Surface term in the junction-depth sensitivity of an implanted and annealed profile

Statement

Phosphorus is implanted in p-type silicon with uniform acceptor concentration N_B. Depth x is measured from the surface, Q is the dose per area, R is the projected range, and s² = ΔR² + 2Dt, with straggle ΔR, constant diffusivity D and anneal time t. If the silicon is treated as unbounded, the profile is one Gaussian, and its deeper junction satisfies

x₀ = R + su, dx₀/ds = u − 1/u,
u = √(2L), L = ln[Q/(√(2π) s N_B)] > 0.

Derivatives with respect to s are taken at fixed Q, R and N_B. The slope vanishes at L = 1/2.

The assumption examined is the absence of a surface. An impermeable surface at x = 0 adds a mirror Gaussian. With r = R/s and the image ratio w = exp[−2r(r + u)], the corrections of first order in the image are

δx = sw/u,
δ(dx/ds) = (w/u)[1 + 1/u² + 4r² + 2r(u + 1/u)].

Both are positive: to first order in the image, the surface deepens the junction and, for L ≥ 1/2, where the unbounded slope is not negative, raises its sensitivity to width.

Where the assumption enters

The single Gaussian has a nonzero gradient at x = 0 and places part of its dose at x < 0. Let the implanted profile instead be the Gaussian folded back at the surface. Under constant D and zero surface flux it evolves into

C(x) = Q/(√(2π) s) · {exp[−(x − R)²/(2s²)] + exp[−(x + R)²/(2s²)]}.

This has zero gradient at x = 0 and contains the dose Q in x > 0.

Proof

Give the image term a weight λ, with λ = 1 for the impermeable surface. Dividing C = N_B by N_B and taking the logarithm gives

(x − R)²/(2s²) = L + ln[1 + λ exp(−2Rx/s²)].

At λ = 0 the deeper root is x₀ = R + su. Since dL/ds = −1/s, du/ds = −1/(su), which gives dx₀/ds = u − 1/u.

For x = x₀ + λδx, the terms linear in λ give uδx/s = w, hence δx = sw/u. Differentiating,

d(δx)/ds = (w/u)[1 + 1/u² + 4Rx₀/s² − 2r(u − 1/u)].

Inserting x₀ = R + su yields the stated slope correction. At L = 1/2, where u = 1, it equals 2w(1 + 2r + 2r²), so the cancellation of width errors is lost at first order in the image.

Size in a model phosphorus implant

The conditions are Q = 10¹⁴ cm⁻², N_B = 10¹⁶ cm⁻³ and t = 1800 s. The assumed model parameters are R = 100 nm, ΔR = 40 nm and D = 10⁻¹³ cm²/s. They give s = 194 nm, L = 5.33 and w = 0.0203.

Quantity | Unbounded | First correction
Junction depth | 733 nm | +1.20 nm
dx/ds | 2.96 | +0.0363

The slope correction is 1.2 % of the unbounded slope. Numerical differentiation of the root of the complete condition at λ = 1 gives a slope change of 0.0352.

The first-order slope correction is compared with the slope change from the complete condition at λ = 1 in the figure, as a function of anneal time, with Q, N_B, R, ΔR and D held at the values above. Both grow with anneal time; they nearly coincide at the model anneal of 1800 s, while for much longer anneals the first-order result clearly overestimates the change.

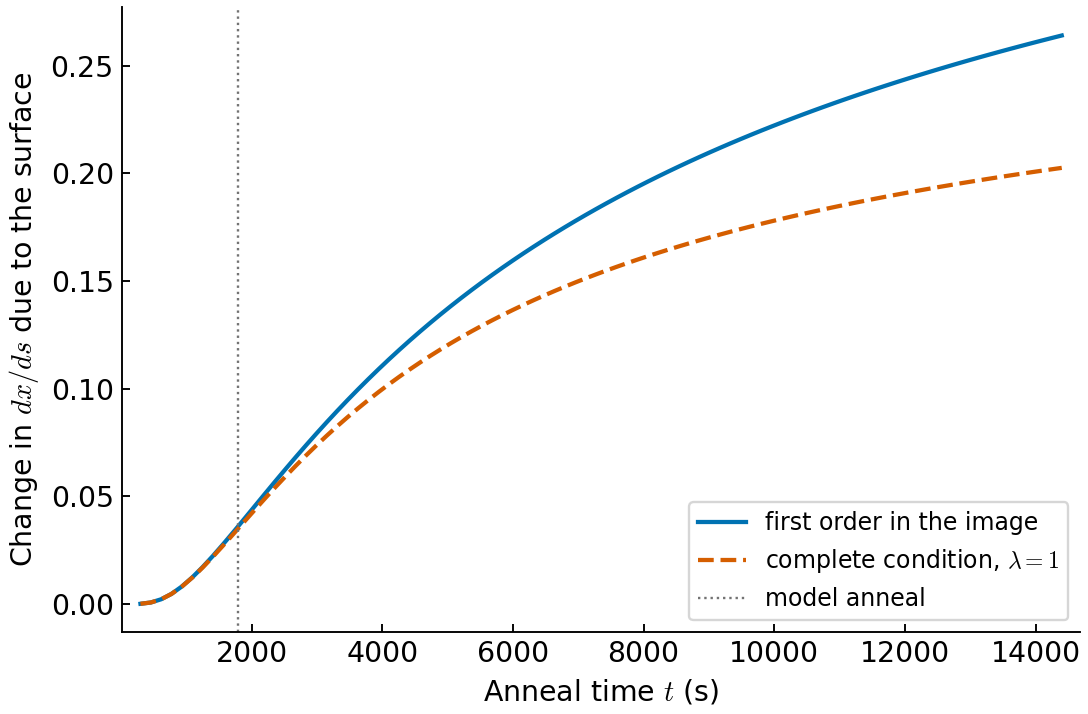

Because s ds = ΔR d(ΔR) + d(Dt), errors in straggle and in Dt both act through s. The same relative correction therefore applies to the junction's sensitivity to either one.